# How long does a switch's on-resistance take to settle through its gate resistor?

**Question.** I'm modelling one bit of an SOI step attenuator. The driver steps from −2.5 V to 2.5 V and feeds the FET gate through a resistor. I assume a resistor of 100 kΩ, a constant gate capacitance of 0.5 pF and a threshold of 0.5 V. The on-resistance has to be within 1 percent of its final value before the bit counts as set. How long is that, and how does the time scale with tolerance, drive voltage and gate resistor? Can I just make the resistor smaller?

---

**Answer.** In this model the on-resistance settles in 277 ns. Of that, 45.8 ns pass before the channel turns on, and the remaining 231 ns are the approach to the final resistance. A smaller resistor shortens both parts in proportion, but it puts more of the RF voltage across the gate capacitance, which sets a lower bound once you specify how much is allowed.

## Premises and the settling time

Take an ideal voltage step from the driver, a constant capacitance $C$ from gate to channel, and source and drain held at zero dc potential. The gate then charges with $\tau=RC$. Let

- $V_{ov}$ be the final overdrive, meaning final gate voltage minus threshold,
- $\Delta V$ be the total gate step, and $r=\Delta V/V_{ov}$,
- $\epsilon$ be the permitted fractional excess of $R_{on}$ over its final value.

The overdrive at time $t$ is

$$v(t)=V_{ov}-\Delta V\,e^{-t/\tau}.$$

With $R_{on}\propto 1/v$ for $v>0$, the fractional excess is

$$\delta(t)=\frac{R_{on}(t)}{R_{on}(\infty)}-1=\frac{y}{1-y},\qquad y=r\,e^{-t/\tau}<1 .$$

This falls steadily with time, so once the tolerance is met it stays met. Setting $\delta=\epsilon$ gives $y=\epsilon/(1+\epsilon)$, hence

$$\boxed{t_s=\tau\ln\frac{\Delta V(1+\epsilon)}{\epsilon V_{ov}}}$$

for $r>\epsilon/(1+\epsilon)$. For a smaller step the resistance is within tolerance from the start and $t_s=0$.

Your numbers are $\tau=$ 50 ns, $V_{ov}=$ 2 V, $\Delta V=$ 5 V and $r=$ 2.50, so $t_s/\tau=$ 5.53.

## What dimensional analysis fixes

The quantities are $t_s$, $R$, $C$, $\Delta V$, $V_{ov}$ and $\epsilon$. Volt, ampere and second are three independent dimensions here, so six quantities leave three dimensionless groups:

$$\frac{t_s}{RC}=F\!\left(\frac{\Delta V}{V_{ov}},\,\epsilon\right).$$

The constant in $R_{on}\propto1/v$ is absent because the tolerance is a ratio. At fixed $r$ and $\epsilon$, the time is therefore strictly proportional to $R$ and to $C$.

If you widen the FET so that $C$ grows as its width and $R_{on}$ falls as the inverse width, then $t_sR_{on}$ stays constant at fixed $R$. Halving the on-resistance this way doubles the settling time.

The function $F$ splits into two terms:

$$\frac{t_s}{\tau}=\ln r+\ln\!\left(1+\frac1\epsilon\right).$$

For $r>1$ the first term is the turn-on delay $t_0=\tau\ln r$, at which $v$ crosses zero. The second is the tail. Measuring time from turn-on, $s=(t-t_0)/\tau$, removes the voltages altogether:

$$\delta=\frac1{e^{s}-1}.$$

Just after turn-on, $\delta=1/s-1/2+s/12+\dots$; late in the tail, $\delta=e^{-s}+e^{-2s}+\dots$.

## Tolerance: logarithmic when tight

For small $\epsilon$,

$$\frac{t_s}{\tau}=\ln\frac r\epsilon+\epsilon-\frac{\epsilon^2}{2}+\dots$$

For large $\epsilon$ and $r\ge1$,

$$\frac{t_s}{\tau}=\ln r+\frac1\epsilon-\frac1{2\epsilon^2}+\dots$$

The two terms in $1+1/\epsilon$ are equal at $\epsilon=1$, which marks the crossover. There the resistance is twice its final value and the tail has lasted $\tau\ln2$.

Tightening the tolerance tenfold adds $\tau\ln[(10+\epsilon)/(1+\epsilon)]$, which tends to $\tau\ln10$ for small $\epsilon$. For your bit:

| Tolerance on $R_{on}$ (percent) | $t_s/\tau$ | $t_s$ (ns) |
|---|---|---|
| 10 | 3.31 | 166 |
| 1 | 5.53 | 277 |
| 0.1 | 7.83 | 391 |

Don't substitute the settling of the gate voltage for that of the resistance. At $t=\tau\ln(1/\epsilon)$ the gate is within a fraction $\epsilon$ of its *step*, but then $y=r\epsilon$ and, for $r\epsilon<1$,

$$\delta=\frac{r\epsilon}{1-r\epsilon}.$$

In your case the resistance is still 2.56 percent high at that moment.

Time $t$ after the driver step is the varied quantity in the plot, which shows the excess on-resistance and the remaining fraction of the gate step at fixed $\tau=$ 50 ns and $r=$ 2.5. The gate voltage reaches the 1 percent line at 230 ns, the resistance only at 277 ns. Late in the tail the two curves run parallel on the logarithmic scale, with the resistance higher by the factor $r$.

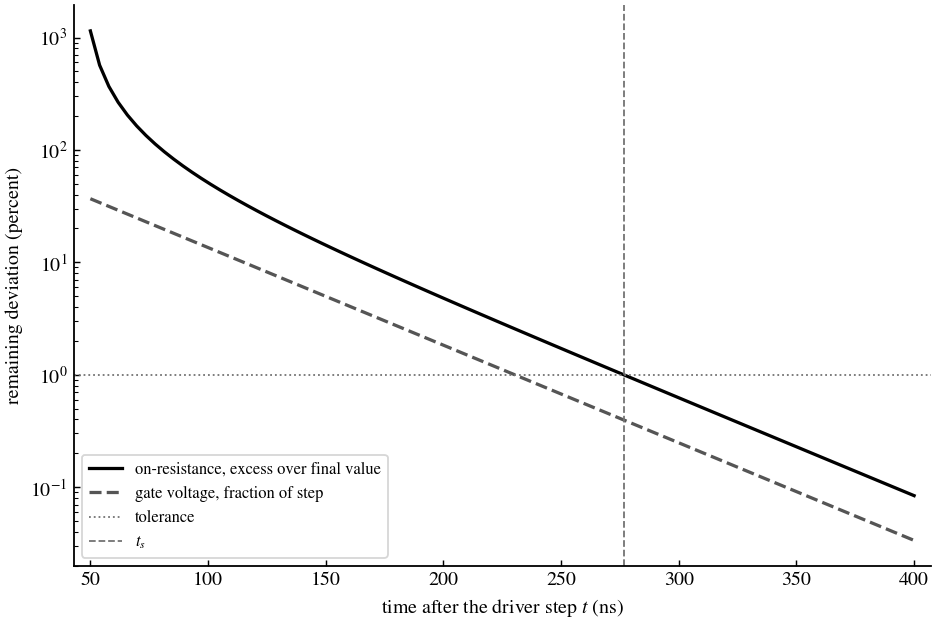

## Step size: from no wait to a long delay

Write $r_c=\epsilon/(1+\epsilon)$, so that $t_s=\tau\ln(r/r_c)$ above $r_c$. Three values of $r$ separate the regimes.

1. **At $r=r_c$ waiting begins.** With $r=r_c(1+\eta)$ and small $\eta>0$, $t_s/\tau=\eta-\eta^2/2+\dots$, so the time first grows linearly.
2. **At $r=1$ the starting state changes.** Below it the FET is already on before the step; above it the FET starts off and there is a turn-on delay.
3. **At $r=1+1/\epsilon$ delay and tail are equal.** Each is then $\tau\ln(1+1/\epsilon)$. Beyond this, the delay is the larger part.

Once $r>r_c$, each doubling of $r$ adds $\tau\ln2$. Your $r$ lies between the second and third values, so the tail is the larger part.

## Overdrive: what a stronger drive can buy

Changing the upper drive level changes both $V_{ov}$ and $\Delta V$. Hold the threshold and the lower level fixed, and let $U>0$ be the amount by which the off-state gate lies below threshold. Then $\Delta V=V_{ov}+U$ and

$$\frac{t_0}{\tau}=\ln\!\left(1+\frac U{V_{ov}}\right).$$

The limits are

$$\frac{t_0}{\tau}=\frac U{V_{ov}}-\frac{U^2}{2V_{ov}^2}+\dots\quad(V_{ov}\gg U),$$

$$\frac{t_0}{\tau}=\ln\frac U{V_{ov}}+\frac{V_{ov}}U+\dots\quad(V_{ov}\ll U).$$

They cross over at $V_{ov}=U$, which is 3 V for you. A higher upper level can remove the delay of 45.8 ns at most; the tail of 231 ns depends on $\tau$ and $\epsilon$ alone.

A threshold shift at fixed drive levels is a different case, because $\Delta V$ stays put. Then $\partial t_s/\partial V_T=\tau/V_{ov}$, or 25 ns per volt here.

## If the tolerance applies to the whole branch

Suppose the switch is in series with a fixed attenuator resistor $R_1$, and the sum must settle to a fraction $\epsilon_b$. Let $\rho=R_1/R_{on}(\infty)$. The permitted excess resistance is $\epsilon_b(R_1+R_{on}(\infty))$, so

$$\epsilon=\epsilon_b(1+\rho).$$

Put this into the boxed formula. For $\epsilon_b\ll1$ the tail has three regimes:

- $\rho\ll1$: $\ln(1+1/\epsilon_b)-\rho/(1+\epsilon_b)+\dots$
- $1\ll\rho\ll1/\epsilon_b$: $\ln[1/(\epsilon_b\rho)]-1/\rho+\epsilon_b\rho+\dots$
- $\rho\gg1/\epsilon_b$: $1/(\epsilon_b\rho)-(1+2\epsilon_b)/(2\epsilon_b^2\rho^2)+\dots$

The crossovers are $\rho=1$ and $\rho=1/\epsilon_b-1$, the latter being $\epsilon=1$ again. For an assumed $\rho=$ 9 and $\epsilon_b=$ 1 percent, the switch itself needs 10 percent, and the branch settles in 166 ns.

## Why the gate resistor can't shrink freely

Let source, drain and channel share one RF potential $v_{ch}$, and let the driver be an ac ground. Current balance at the gate is

$$i\omega C(v_{ch}-v_g)=\frac{v_g}{R}.$$

The fraction of the RF voltage across the gate capacitance is therefore

$$h=\left|\frac{v_{ch}-v_g}{v_{ch}}\right|=\frac1{\sqrt{1+\omega^2\tau^2}} .$$

For $\omega\tau\ll1$, $h=1-\omega^2\tau^2/2+\dots$: the gate stays near ac ground. For $\omega\tau\gg1$, $h=1/(\omega\tau)-1/(2\omega^3\tau^3)+\dots$: the gate follows the channel. The crossover $\omega\tau=1$ is at 3.18 MHz for your values.

Since $h$ falls with frequency, the lowest operating frequency $f_L$ sets the bound. Requiring $h\le h_m$ gives

$$\tau\ge\frac{\sqrt{h_m^{-2}-1}}{2\pi f_L},$$

$$t_s\ge\frac{\sqrt{h_m^{-2}-1}}{2\pi f_L}\,\ln\frac{\Delta V(1+\epsilon)}{\epsilon V_{ov}} .$$

For small $h_m$ the square root is $1/h_m-h_m/2+\dots$, so halving the permitted fraction slightly more than doubles the shortest settling time. For $h_m=1-d$ with small $d$ it is $\sqrt{2d}\,(1+3d/4+\dots)$, and the bound vanishes as $d\to0$.

Take $f_L=$ 100 MHz as a design condition. Your present resistor gives $h=$ 3.18 percent. If $h_m=$ 10 percent is acceptable, the resistor can come down to 31.7 kΩ, and $R_{on}$ then settles in 87.6 ns. Changing $C$ doesn't move that shortest time: the smallest permitted $R$ varies as $1/C$, which leaves $\tau$ unchanged.

## Crossovers for your bit

| Change of regime | Condition | Value in this model |
|---|---|---|
| No wait / finite wait | $\Delta V=V_{ov}\epsilon/(1+\epsilon)$ | 19.8 mV |
| Starts on / starts off | $\Delta V=V_{ov}$ | 2 V |
| Tail larger / delay larger | $\Delta V=V_{ov}(1+1/\epsilon)$ | 202 V |
| Weak / strong overdrive | $V_{ov}=U$ | 3 V |
| Logarithmic / inverse branch tail | $\rho=1/\epsilon_b-1$ | 99 |
| Gate near ac ground / follows channel | $f=1/(2\pi\tau)$ | 3.18 MHz |

The first three rows hold $V_{ov}$ and $\epsilon$ at your values and vary the step. Your actual step of 5 V lies between the second and third rows: the FET starts off, and most of the wait is the resistance tail.